Dear colleague,

When a molecule adsorbed on an n-type semiconductor takes one electron from the crystal, it leaves the charge of one donor uncompensated. The field between the two charges raises the electron energies at the surface, including the acceptor level of every other adsorbed molecule. Charging therefore works against itself, and the number $N$ of charged adsorbates per unit area has a ceiling, the Weisz limit. For a surface with band bending $V$ it reads

$$N<\sqrt{\frac{2\varepsilon N_D V}{q}} .$$

I derive this inequality first, from electrostatics. Then I ask which $V$ the acceptor level permits. At a finite temperature the answer is not the bending that brings the level to the Fermi energy, but a somewhat different one that follows from an equation given below.

## Premises and signs

1. The crystal fills the half-space $x>0$. Charges are averaged over planes parallel to the surface, so that all quantities depend on $x$ alone. The symbol $\varepsilon$ is the absolute permittivity for a field along $x$, that is, the relative permittivity times $\varepsilon_0$.
2. The donors have the uniform density $N_D$ and are all singly ionised. The other charge in the crystal is that of the conduction electrons, with density $n(x)$. There are no holes.
3. Each charged adsorbate carries the charge $-q$, with $q>0$ the elementary charge, and sits in the plane $x=0$. This plane holds no other charge, and the field on the gas side is zero.
4. The electrons in the crystal and on the adsorbates are in equilibrium at a temperature $T>0$ and share one Fermi energy $E_F$. The density $n$ is positive and is a continuous, strictly increasing function of $E_F-E_C(x)$, where $E_C(x)$ is the conduction band edge.
5. The electrostatic potential $\phi(x)$ and its slope go to zero deep in the crystal, where $n=N_D$. The band edge follows the potential: $E_C(x)=E_C^\infty-q\phi(x)$.
6. There are $N_a$ adsorbed molecules per unit area, neutral and charged together. Each can take at most one electron. They influence one another through the common surface potential $\phi(0)$ and in no other way. The acceptor level $E_t$ lies at a fixed depth $\Delta$ below the band edge at the surface, $E_t=E_C(0)-\Delta$.

The band bending is defined by $V=-\phi(0)$. A positive $V$ means that the band edge at the surface lies higher than in the bulk by $qV$.

## Step 1: the field at the surface

Take a flat box that encloses the plane $x=0$. The field is zero on its gas side and $-\phi'(0)$ on its crystal side, and the enclosed charge per area is $-qN$. Gauss's law gives $-\varepsilon\phi'(0)=-qN$, or

$$\phi'(0)=\frac{qN}{\varepsilon}. \tag{1}$$

Inside the crystal the charge density is $q(N_D-n)$, and Poisson's equation is

$$\phi''=-\frac{q}{\varepsilon}\,(N_D-n). \tag{2}$$

## Step 2: the potential rises steadily into the crystal

The bound needs two signs, $\phi(0)<0$ and $\phi'\ge 0$. Both follow from the premises when $N>0$.

Suppose that $\phi$ were positive somewhere. Since $\phi$ goes to zero at large depth, it would then have a positive maximum at some finite $x$. The maximum cannot lie at $x=0$, because the slope there is positive by (1). It would lie inside the crystal, and there $\phi''\le 0$. But where $\phi>0$, the band edge is lower than in the bulk, so premise 4 gives $n>N_D$, and (2) gives $\phi''>0$. This is a contradiction. Hence $\phi\le 0$ everywhere.

The value $\phi(0)=0$ is also excluded, since with the positive slope (1) the potential would become positive just below the surface. Thus $\phi(0)<0$, and the band bending $V$ is positive.

With $\phi\le 0$, premise 4 gives $n\le N_D$, and (2) gives $\phi''\le 0$. The slope $\phi'$ therefore never increases with depth. As it ends at zero, it is nowhere negative.

## Step 3: the electrostatic bound

Multiply (2) by $\phi'$ and integrate over the crystal. The left side is the integral of the derivative of $\phi'^2/2$. Its value is $-\phi'(0)^2/2$, because the slope vanishes deep inside. Hence

$$\phi'(0)^2=\frac{2q}{\varepsilon}\int_0^\infty (N_D-n)\,\phi'\,dx . \tag{3}$$

In the integrand, $\phi'\ge 0$ and $N_D-n<N_D$. Near the surface $\phi'$ is positive, so replacing $N_D-n$ by $N_D$ makes the integral strictly larger. What remains is

$$\int_0^\infty\phi'\,dx=0-\phi(0)=V .$$

Therefore $\phi'(0)^2<2qN_DV/\varepsilon$. With (1) on the left side, and after multiplication by $\varepsilon^2/q^2$, this becomes

$$N<N_W(V),\qquad N_W(V)=\sqrt{\frac{2\varepsilon N_DV}{q}} . \tag{4}$$

This is the Weisz bound at a given band bending. Neither the acceptor level nor the number of adsorbed molecules has entered it. If you know $V$ for your surface, (4) limits the charged coverage under premises 1 to 5 alone.

The same proof shows what a further surface charge does. If the plane $x=0$ also holds a fixed positive charge $qP$ per area, with $P<N$, Gauss's law contains $N-P$ in place of $N$. Every later line is unchanged, and the result is $N-P<N_W(V)$. At a given band bending, a positive surface charge thus raises the ceiling on $N$ by $P$.

## Step 4: the bound cannot be tightened by a constant factor

Consider first the idealised profile of full depletion: $n=0$ for $0<x<W$ and $n=N_D$ beyond. The solution of (2) that joins smoothly to $\phi=0$ at $x=W$ is

$$\phi(x)=-\frac{qN_D}{2\varepsilon}(W-x)^2,\qquad 0\le x\le W .$$

It gives $V=qN_DW^2/(2\varepsilon)$, and neutrality gives $N=N_DW$. Eliminating $W$ yields $N=N_W(V)$. The bound is thus the coverage that would empty the layer of its electrons completely.

An equilibrium profile has a gradual edge. To see its effect, add for this step the premise of Boltzmann statistics, $n=N_D\exp(q\phi/k_BT)$, and write $u=qV/(k_BT)$. Since $\phi$ rises steadily wherever it is not yet zero, it can serve as the integration variable in (3). With $y=q\phi/(k_BT)$,

$$\phi'(0)^2=\frac{2N_Dk_BT}{\varepsilon}\int_{-u}^{0}(1-e^{y})\,dy
=\frac{2N_Dk_BT}{\varepsilon}\left(u-1+e^{-u}\right).$$

Equation (1) turns this into

$$N^2=N_W(V)^2\left[1-\frac{1-e^{-u}}{u}\right]. \tag{5}$$

The bracket is smaller than 1, as (4) demands, and it tends to 1 as $u\to\infty$. A bound of the form (4) with a smaller numerical factor would therefore be violated at sufficiently large $u$.

## Step 5: what the acceptor level permits

An adsorbed molecule is either neutral, with $w_0$ states of equal energy, or charged, with $w_1$ states. Relative to the neutral molecule, each charged state has the statistical weight $\exp[-(E_t-E_F)/k_BT]$. The probability of being charged is the charged share of the total weight:

$$f=\frac{1}{1+g\,\exp[(E_t-E_F)/k_BT]},\qquad g=\frac{w_0}{w_1}.$$

The level moves with the band edge. Let $\zeta=E_C^\infty-E_F$ be the distance of the Fermi energy from the band edge in the bulk. Then $E_C(0)=E_F+\zeta+qV$, and premise 6 gives

$$E_t-E_F=\zeta+qV-\Delta=q(V-V_0),\qquad qV_0=\Delta-\zeta .$$

At $V=V_0$ the level coincides with the Fermi energy. The density of charged adsorbates is $N=N_af$, or

$$N=G(V),\qquad G(V)=\frac{N_a}{1+g\,\exp[q(V-V_0)/k_BT]} . \tag{6}$$

Solving (6) for the bending gives

$$V=V_0+\frac{k_BT}{q}\,\ln\!\left[\frac{1}{g}\left(\frac{N_a}{N}-1\right)\right]. \tag{7}$$

The logarithm is positive when $N<N_a/(1+g)$. The bending then exceeds $V_0$: a small charged fraction of a large population suffices to hold the level above the Fermi energy. For this reason, inserting $V_0$ into (4) does not give a strict ceiling at finite temperature.

## Step 6: the ceiling at finite temperature

The true state satisfies both (4) and (6). The function $N_W(V)$ rises continuously from zero without limit, while $G(V)$ is positive and falls. They cross at exactly one positive bending, which I call $V^*$:

$$N_W(V^*)=G(V^*)\equiv N^* . \tag{8}$$

I claim that $N\le N^*$. There are two cases for the true bending $V$.

- If $V\le V^*$, then (4) gives $N<N_W(V)\le N_W(V^*)=N^*$.
- If $V>V^*$, then (6) gives $N=G(V)<G(V^*)=N^*$.

In both cases $N<N^*$, which proves the claim. The limit on ionosorption is therefore

$$N<N^*=\sqrt{\frac{2\varepsilon N_DV^*}{q}},\qquad
V^*=V_0+\frac{k_BT}{q}\ln\!\left[\frac{1}{g}\left(\frac{N_a}{N^*}-1\right)\right]. \tag{9}$$

The bending $V^*$ is the one to use in the Weisz formula. It is a lower bound on the true bending, not a ceiling: since $G$ falls and $G(V)=N<N^*=G(V^*)$, the true bending $V$ lies above $V^*$.

The form with $V_0$ returns in the limit $k_BT\to 0$, taken in (8) with $N_D$, $N_a$ and $V_0>0$ held fixed and with $N_a>N_W(V_0)$. At any bending below $V_0$, $G$ tends to $N_a$, which is larger than $N_W$ there. At any bending above $V_0$, $G$ tends to zero, which is smaller than $N_W$. The crossing is squeezed between the two, so $V^*\to V_0$ and $N^*\to N_W(V_0)$.

## Step 7: how the ceiling depends on the amount adsorbed

You control $N_a$ through the gas pressure, so its influence on $N^*$ matters. Put $u^*=qV^*/(k_BT)$ and $u_0=qV_0/(k_BT)$. By (4), $u^*$ is proportional to $N^{*2}$. Equation (8), solved for $N_a$, reads

$$N_a=N^*\left[1+g\,e^{u^*-u_0}\right].$$

Take the logarithm and differentiate with respect to $\ln N^*$. The first factor contributes 1. In the second, $du^*/d\ln N^*=2u^*$, and the exponential term divided by the bracket is the neutral fraction $1-f^*$, where $f^*=N^*/N_a$. Inverting the derivative gives

$$\frac{d\ln N^*}{d\ln N_a}=\frac{1}{1+2u^*(1-f^*)} . \tag{10}$$

The right side is positive, so $N^*$ increases with $N_a$. If the surface can hold at most $N_{\rm ml}$ molecules per area, then $N^*$ evaluated at $N_a=N_{\rm ml}$ is a ceiling for every gas pressure. Equation (10) also shows that the increase is slow when $u^*$ is large and most molecules are neutral: further molecules adsorb, but nearly all of the added ones stay neutral.

## Illustration: NO₂ on SnO₂

Take a rutile SnO₂ crystal with 10¹⁸ donors per cm³ at 300 K, with its surface normal along the $c$ axis. The field of the depletion layer is then parallel to $c$, and the relative permittivity needed is the static one along that axis, 9.58 (compiled value, Wang 2024), which I use at this temperature.

I define a monolayer as one molecule per square surface cell of side $a$. With $a=$ 4.73735 Å (compiled value, Hiroi 2015), this is $N_{\rm ml}=1/a^2=$ 4.46 × 10¹⁴ cm⁻². The model admits no more than one monolayer, and I set $N_a=N_{\rm ml}$ to obtain the ceiling for every pressure.

The electronic parameters are assumed. The acceptor level of adsorbed NO₂ lies $\Delta=$ 0.70 eV below the band edge at the surface (assumed), the bulk Fermi energy lies $\zeta=$ 0.04 eV below the bulk band edge (assumed), and the ratio of neutral to charged states is $g=$ 2 (assumed). The numbers below are therefore those of this model.

The level meets the Fermi energy at $V_0=$ 0.660 V. Solving (8) numerically gives the following values.

| Quantity | With $V_0$ | With $V^*$ |
|---|---|---|
| Band bending (V) | 0.660 | 0.772 |
| $N_W$ (cm⁻²) | 2.64 × 10¹² | 2.86 × 10¹² |
| Share of a monolayer (percent) | 0.593 | 0.642 |

The right-hand column is the ceiling (9). The fully depleted layer that would balance this charge has the width $N^*/N_D=$ 28.6 nm.

To see how near the model comes to its ceiling, I add Boltzmann statistics and solve (5) together with (6). The result is $N=$ 2.81 × 10¹² cm⁻² at a bending of 0.773 V. This density lies below $N^*$, as it must, but above the value obtained with $V_0$. The latter is thus exceeded in this model, and the thermal term in (9) is needed for a true ceiling.

The steeply falling curve $G(V)$ meets the slowly rising bound $N_W(V)$ at $V^*$, to the right of $V_0$. Both are plotted against the band bending for a full monolayer, $N_a=N_{\rm ml}$, at 300 K with 10¹⁸ donors per cm³ and the values of $\Delta$, $\zeta$ and $g$ assumed above. At $V_0$ itself, $G$ is still 56 times as large as $N_W$, so the bending must go beyond $V_0$ before the two agree.

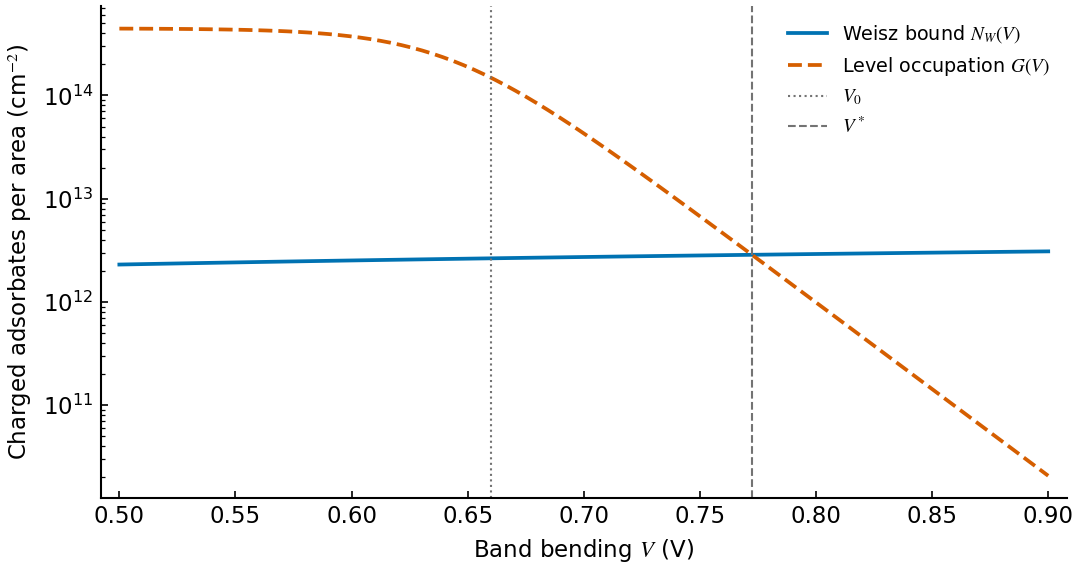

The sensitivity (10) is 0.0166. To first order, a reduction of the adsorbed amount by one percent lowers the ceiling by 0.0166 percent.

In this model, then, the charged NO₂ coverage stays below 0.642 percent of a monolayer at any gas pressure. The ceiling lies between one thousandth and one hundredth of a monolayer, and at full coverage more than 99 of every 100 adsorbed molecules are neutral.